# Spin adaptation of open-shell TDA (X-TDA) in a three-orbital model

## 1. Premises and notation

- The Hamiltonian $H$ is spin-free. It has one-electron integrals $h_{pq}$ and Coulomb integrals $(pq|rs)$, with $p,q$ on electron 1 and $r,s$ on electron 2.
- Orbitals are real, orthonormal and restricted (the same for both spins). Indices: $i,j,k$ closed, $t$ open, $a,b$ virtual, $p,q,r,s$ any.
- The reference $|\Phi\rangle$ is the determinant with $2S$ open orbitals, all spin up. Its spin is $S\ge\tfrac12$, its projection $M=S$, its energy $E_0$.
- Exchange is Hartree–Fock exchange, with no correlation kernel. The matrix of the Tamm–Dancoff approximation (TDA) is then that of $H-E_0$ between singly excited determinants. Excitation energies are measured from $E_0$.
- The subject is the closed-to-virtual (CV) block, $i\to a$.

The Fock matrices of the two spins are $f^{\uparrow}=f-F$ and $f^{\downarrow}=f+F$, with

$$
f_{pq}=h_{pq}+\sum_k\big[2(pq|kk)-(pk|kq)\big]+\sum_t\big[(pq|tt)-\tfrac12(pt|tq)\big],
\qquad
F_{pq}=\tfrac12\sum_t(pt|tq). \tag{1}
$$

## 2. General statement

Each pair $ia$ gives a singlet-coupled, a triplet-coupled and a flip-up excitation:

$$
\begin{aligned}
|0;ia\rangle&=\tfrac1{\sqrt2}\big(c^\dagger_{a\uparrow}c_{i\uparrow}+c^\dagger_{a\downarrow}c_{i\downarrow}\big)|\Phi\rangle,\\
|U;ia\rangle&=\tfrac1{\sqrt2}\big(c^\dagger_{a\uparrow}c_{i\uparrow}-c^\dagger_{a\downarrow}c_{i\downarrow}\big)|\Phi\rangle,\\
|{+};ia\rangle&=-c^\dagger_{a\uparrow}c_{i\downarrow}|\Phi\rangle .
\end{aligned}\tag{2}
$$

By the Slater–Condon rules, the element of $H-E_0$ between the excitations $i\sigma\to a\sigma'$ and $j\tau\to b\tau'$ is

$$
\delta_{\sigma\tau}\delta_{\sigma'\tau'}\big[\delta_{ij}f^{\sigma'}_{ab}-\delta_{ab}f^{\sigma}_{ij}-(ij|ab)\big]+\delta_{\sigma\sigma'}\delta_{\tau\tau'}(ia|jb).
$$

Call the blocks of the three families $A_0$, $A_U$, $A_+$, and the coupling between the first two $C_U$. With the indices $ia,jb$ suppressed,

$$
\begin{aligned}
A_U&=\delta_{ij}f_{ab}-\delta_{ab}f_{ij}-(ij|ab),\\
A_0&=A_U+2(ia|jb),\\
A_+&=A_U-\big(\delta_{ij}F_{ab}+\delta_{ab}F_{ij}\big),\\
C_U&=\delta_{ab}F_{ij}-\delta_{ij}F_{ab}.
\end{aligned}\tag{3}
$$

The blocks $A_0$, $A_U$, $C_U$ form the *unadapted* TDA matrix at $M=S$.

**Spin content.** The operator in $|0\rangle$ is a spin scalar, so $|0\rangle$ has spin $S$. The operators in $|U\rangle$ and $|+\rangle$ are the components $m=0$ and $m=+1$ of one rank-1 spin tensor. Hence $|+\rangle$ has spin $S+1$, while $|U\rangle$ is a mixture given by Clebsch–Gordan coefficients:

$$
|U;ia\rangle=\sqrt{\frac{S}{S+1}}\;|X;ia\rangle+\sqrt{\frac{1}{S+1}}\;|Q;ia\rangle. \tag{4}
$$

Here $|X\rangle$ has spin $S$, and $|Q\rangle$ is the $M=S$ member of the multiplet headed by $|+\rangle$. Let $A_S$ be the block of the states $|X\rangle$ and $C_S$ their coupling to the states $|0\rangle$.

A spin-free $H$ does not connect different total spins, and its elements do not depend on $M$. Therefore

$$
A_U=\frac{S}{S+1}A_S+\frac{1}{S+1}A_+,
\qquad
C_U=\sqrt{\frac{S}{S+1}}\;C_S .
$$

Solve for the spin-pure blocks:

$$
A_S=\frac{S+1}{S}A_U-\frac1S A_+,
\qquad
C_S=\sqrt{\frac{S+1}{S}}\;C_U. \tag{5}
$$

Thus $A_S-A_U=(A_U-A_+)/S$, and (3) gives the correction

$$
\boxed{\;\Delta A_{ia,jb}=(A_S-A_U)_{ia,jb}=\frac1S\big(\delta_{ij}F_{ab}+\delta_{ab}F_{ij}\big)\;} \tag{6}
$$

In the CV block, *X-TDA* means the replacements $A_U\to A_U+\Delta A$ and $C_U\to C_S$, with $A_0$ unchanged. Under the premises of Section 1, (5) and (6) hold for any number of closed and virtual orbitals.

## 3. The smallest model

Equation (6) needs a closed, an open and a virtual orbital. The minimum is three electrons in three orbitals $i,t,a$, with $S=\tfrac12$ and

$$
|\Phi\rangle=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}c^\dagger_{t\uparrow}|\mathrm{vac}\rangle .
$$

Take these as the localized levels of a model paramagnetic point defect in a gate oxide. The host is frozen and enters through $h$. Assume two perpendicular mirror planes, with orbital parities

$$
i:(-,+),\qquad t:(+,+),\qquad a:(+,-).
$$

Consequences:

1. The matrices $h$, $f$ and $F$ are diagonal.
2. An integral $(pq|rs)$ vanishes unless each orbital occurs in it an even number of times.
3. An infinitesimal orbital rotation adds to $|\Phi\rangle$ determinants of other parity. So $E_0$ is stationary, and $i,t,a$ are restricted open-shell Hartree–Fock orbitals.
4. Each of the six configurations $p^2q$ has the parity of $q$. The CV configuration $i^1t^1a^1$ has parity $(-,-)$ and couples to none of them. Its levels are therefore eigenvalues of the full model Hamiltonian.

The surviving two-electron integrals are $J_{pq}=(pp|qq)$ and

$$
K=(ia|ai),\qquad K_i=(it|ti),\qquad K_a=(at|ta).
$$

Each exchange integral is the Coulomb interaction of a real overlap density with itself, hence non-negative. The reference energy is

$$
E_0=2h_{ii}+h_{tt}+J_{ii}+2J_{it}-K_i .
$$

In the CV configuration each orbital carries one spin. The exchange term of two singly occupied orbitals is $-(pq|qp)P_{pq}$, where $P_{pq}$ swaps their spins. So

$$
H-E_0=D-K\,P_{ia}-K_i\,P_{it}-K_a\,P_{ta}, \tag{7}
$$

$$
D=h_{aa}-h_{ii}+J_{ia}+J_{ta}-J_{ii}-J_{it}+K_i .
$$

## 4. Closed-form solution

Write $|\sigma\sigma'\sigma''\rangle=c^\dagger_{i\sigma}c^\dagger_{t\sigma'}c^\dagger_{a\sigma''}|\mathrm{vac}\rangle$. Three determinants have $M=\tfrac12$:

$$
|1\rangle=|{\downarrow\uparrow\uparrow}\rangle,\qquad
|2\rangle=|{\uparrow\downarrow\uparrow}\rangle,\qquad
|3\rangle=|{\uparrow\uparrow\downarrow}\rangle .
$$

In this basis, with $\hat S^2=\tfrac34+P_{ia}+P_{it}+P_{ta}$ in units of $\hbar^2$,

$$
H-E_0=\begin{pmatrix}D-K_a&-K_i&-K\\-K_i&D-K&-K_a\\-K&-K_a&D-K_i\end{pmatrix},
\qquad
\hat S^2=\frac34+\begin{pmatrix}1&1&1\\1&1&1\\1&1&1\end{pmatrix}. \tag{8}
$$

### Unadapted TDA: two determinants

The spin-conserving single excitations are

$$
c^\dagger_{a\uparrow}c_{i\uparrow}|\Phi\rangle=|1\rangle,\qquad
c^\dagger_{a\downarrow}c_{i\downarrow}|\Phi\rangle=-|3\rangle .
$$

Determinant $|2\rangle$ is a double excitation, $i{\downarrow}\to t{\downarrow}$ with $t{\uparrow}\to a{\uparrow}$, and lies outside the TDA space. Since $\hat S^2$ connects $|1\rangle$ and $|3\rangle$ to $|2\rangle$, that space is not closed under $\hat S^2$.

From (2), $|0\rangle=(|1\rangle-|3\rangle)/\sqrt2$ and $|U\rangle=(|1\rangle+|3\rangle)/\sqrt2$. Abbreviate

$$
\kappa=\tfrac12(K_i+K_a),\qquad \eta=\tfrac12(K_i-K_a).
$$

Projecting (8) on these two states gives

$$
\begin{pmatrix}A_0&C_U\\C_U&A_U\end{pmatrix}
=\begin{pmatrix}D+K-\kappa&\eta\\ \eta&D-K-\kappa\end{pmatrix},
\qquad
u_\pm=D-\kappa\pm\sqrt{K^2+\eta^2}. \tag{9}
$$

By (8), $\langle U|\hat S^2|U\rangle=\tfrac{11}4$, while $|0\rangle$ is a pure doublet. An eigenvector with weight $w$ on $|U\rangle$ thus has $\langle\hat S^2\rangle=\tfrac34+2w$. For $K>0$ the roots $u_\pm$ have $w=\tfrac12\big(1\mp K/\sqrt{K^2+\eta^2}\big)$, so

$$
\langle\hat S^2\rangle_\pm=\frac74\mp\frac{K}{\sqrt{K^2+\eta^2}}. \tag{10}
$$

### Full solution: three determinants

The uniform vector has $\hat S^2=\tfrac{15}4$, and every vector orthogonal to it has $\hat S^2=\tfrac34$. Complete $|0\rangle$ to a spin-pure basis with

$$
|X\rangle=\frac{|1\rangle-2|2\rangle+|3\rangle}{\sqrt6},
\qquad
|Q\rangle=\frac{|1\rangle+|2\rangle+|3\rangle}{\sqrt3}.
$$

Each row of the Hamiltonian matrix in (8) has the same sum, which is the quartet energy:

$$
\omega_Q=D-K-2\kappa. \tag{11}
$$

The flip-up state $|+\rangle=|{\uparrow\uparrow\uparrow}\rangle$ has all $P_{pq}=1$, so (7) gives $A_+=\omega_Q$.

The doublet block, in the basis $|0\rangle,|X\rangle$, is

$$
\begin{pmatrix}A_0&C_S\\C_S&A_S\end{pmatrix}
=\begin{pmatrix}D+K-\kappa&\sqrt3\,\eta\\ \sqrt3\,\eta&D-K+\kappa\end{pmatrix}. \tag{12}
$$

Its eigenvalues are $\omega_\pm=D\pm\rho$, with

$$
\rho^2=(K-\kappa)^2+3\eta^2=K^2+K_i^2+K_a^2-KK_i-KK_a-K_iK_a. \tag{13}
$$

## 5. Comparison with the general statement

Section 4 used neither (5) nor (6). To evaluate the general formulas, insert the model integrals in (1):

$$
F_{ii}=\tfrac12K_i,\qquad F_{aa}=\tfrac12K_a,
$$

$$
f_{ii}=h_{ii}+J_{ii}+J_{it}-\tfrac12K_i,\qquad
f_{aa}=h_{aa}+2J_{ia}-K+J_{ta}-\tfrac12K_a .
$$

| Quantity | General formula at $S=\tfrac12$ | Model, Section 4 |
|---|---|---|
| Quartet weight in $U$ | $1/(S+1)$ | $\tfrac23$ |
| $A_U$ | $f_{aa}-f_{ii}-J_{ia}$ | $D-K-\kappa$ |
| $A_+$ | $A_U-F_{aa}-F_{ii}$ | $D-K-2\kappa$ |
| $A_S$ | $3A_U-2A_+$ | $D-K+\kappa$ |
| $\Delta A$ | $2(F_{aa}+F_{ii})$ | $K_i+K_a$ |
| $C_U$ | $F_{ii}-F_{aa}$ | $\eta$ |
| $C_S$ | $\sqrt3\,C_U$ | $\sqrt3\,\eta$ |

The two columns agree in every row. X-TDA turns (9) into (12), and so yields both CV doublets of the full model Hamiltonian. The effect of the double excitation $|2\rangle$ is included while the matrix stays $2\times2$.

Three consequences:

**Level pattern.** The elements $A_+$, $A_U$, $A_S$ lie at $0$, $\kappa$, $3\kappa$ above the quartet. The unadapted element is the weighted mean $\tfrac23A_++\tfrac13A_S$. For $K_i=K_a=0$ all three equal $D-K$, and the correction vanishes.

**Sign of the error.** For non-negative exchange integrals, (13) gives $\rho\le K+K_i+K_a$, so the quartet is the lowest eigenvalue of (8). The matrix (9) is the restriction of (8) to a two-dimensional subspace. Cauchy's interlacing theorem then gives

$$
\omega_Q\le u_-\le\omega_-\le u_+\le\omega_+ . \tag{14}
$$

Each unadapted root lies at or below the corresponding doublet.

**Permutation symmetry.** Relabelling the three spins in (7) permutes $K,K_i,K_a$ and leaves the spectrum unchanged. Equation (13) has this symmetry; (9) lacks it. At $K=K_i=K_a$ the doublets are degenerate at $D$, whereas the unadapted roots are $D$ and $D-2K$.

## 6. Numbers

Assume the model parameters $D$ = 5.0 eV, $K$ = 0.6 eV, $K_i$ = 0.4 eV and $K_a$ = 0.1 eV. All results below belong to this model.

- Exchange matrix: $F_{ii}$ = 0.20 eV, $F_{aa}$ = 0.05 eV.
- Unadapted elements: $A_0$ = 5.35 eV, $A_U$ = 4.15 eV, $C_U$ = 0.150 eV.
- Flip-up element, equal to the quartet energy: $A_+$ = 3.90 eV.
- From (6): $\Delta A$ = 0.50 eV, so $A_S$ = 4.65 eV.
- From (5): $3A_U-2A_+$ = 4.65 eV and $C_S$ = 0.260 eV.

| Treatment | Lower root (eV) | Upper root (eV) |
|---|---|---|
| Unadapted TDA, (9) | 4.132 | 5.368 |
| $\Delta A$ added, coupling left at $C_U$ | 4.619 | 5.381 |
| X-TDA, (5) and (6) | 4.564 | 5.436 |
| Doublets from numerical diagonalisation of (8) | 4.564 | 5.436 |

By (10), the unadapted roots have $\langle\hat S^2\rangle$ = 2.720 (lower) and 0.780 (upper), against $\tfrac34$ for a doublet.

The lower root has a quartet weight $(\langle\hat S^2\rangle-\tfrac34)/3$ of 0.657. It lies 0.232 eV above the quartet and 0.433 eV below its doublet, so it is nearer to the quartet. The upper root is too low by 0.067 eV.

Adding $\Delta A$ without rescaling the coupling leaves each root off by 0.055 eV. This remainder vanishes for $K_i=K_a$, where $\eta=0$.

The lower unadapted root $u_-$ stays nearer to the quartet than to its doublet $\omega_-$ over the whole range of the figure, which plots the five energies of (14) against $K_i$ at fixed $D$ = 5.0 eV, $K$ = 0.6 eV and $K_a$ = 0.1 eV. The upper root $u_+$ touches its doublet $\omega_+$ at $K_i=K_a$, where $|0\rangle$ decouples, and falls increasingly below it as $K_i$ grows further.

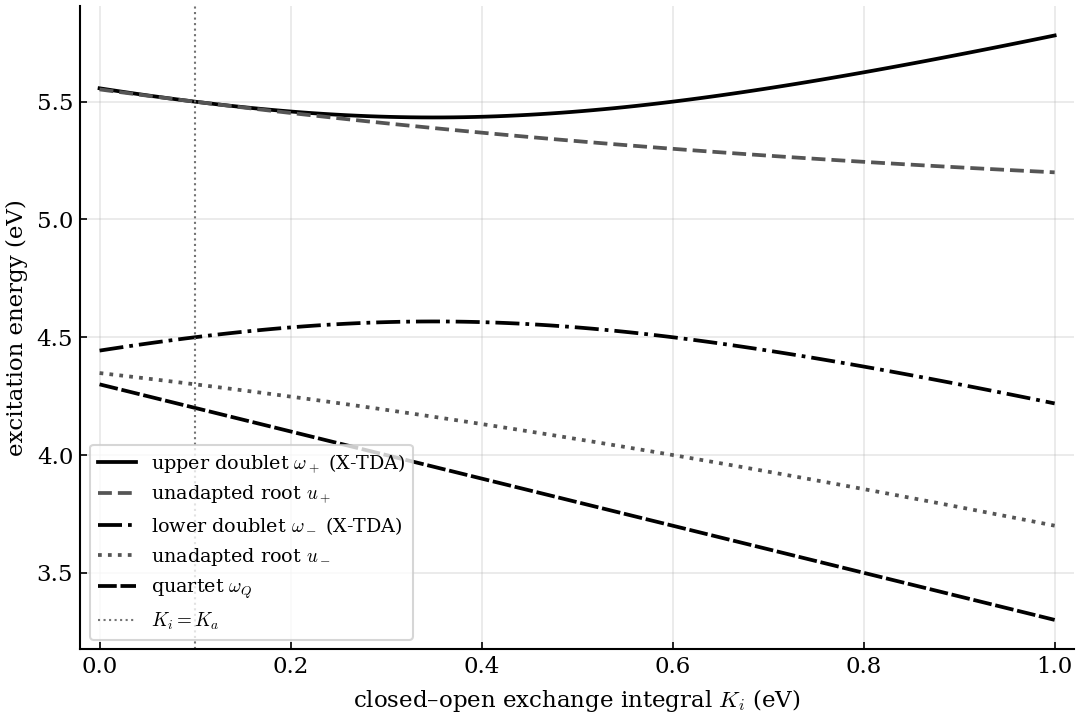

## 7. The factor $1/S$

The three-orbital model fixes the prefactor in (6) at one value of $S$. To obtain its dependence on $S$, keep one $i$ and one $a$, and take $2S$ open orbitals.

Projected on the CV configuration, $H-E_0$ is again a constant minus $\sum_{p<q}K_{pq}P_{pq}$, with $K_{pq}=(pq|qp)$. At $M=S$ one of the $2S+2$ spins points down. Let $v_p$ be the real, normalized amplitude for finding it in orbital $p$.

The operator $1-P_{pq}$ has expectation value $(v_p-v_q)^2$ in this state, and zero in the flip-up state. Hence

$$
\langle H-E_0\rangle=A_++\sum_{p<q}K_{pq}\,(v_p-v_q)^2. \tag{15}
$$

**Unadapted state.** Here $v_i=v_a=1/\sqrt2$ and $v_t=0$. Equation (15) gives

$$
A_U-A_+=\tfrac12\sum_t(K_{it}+K_{ta})=F_{ii}+F_{aa}.
$$

**Adapted state.** The state of spin $S+1$ is the uniform vector. Projecting it out and normalizing leaves

$$
v_i=v_a=\frac{S}{\sqrt{2S(S+1)}},\qquad v_t=-\frac{1}{\sqrt{2S(S+1)}} .
$$

Then $(v_i-v_t)^2=(v_a-v_t)^2=(S+1)/(2S)$, and all other differences vanish. Equation (15) gives

$$
A_S-A_+=\frac{S+1}{S}\,(F_{ii}+F_{aa}).
$$

Subtracting the two results,

$$
A_S-A_U=\frac1S\,(F_{ii}+F_{aa}),
$$

which is the diagonal element of (6) for every $S\ge\tfrac12$.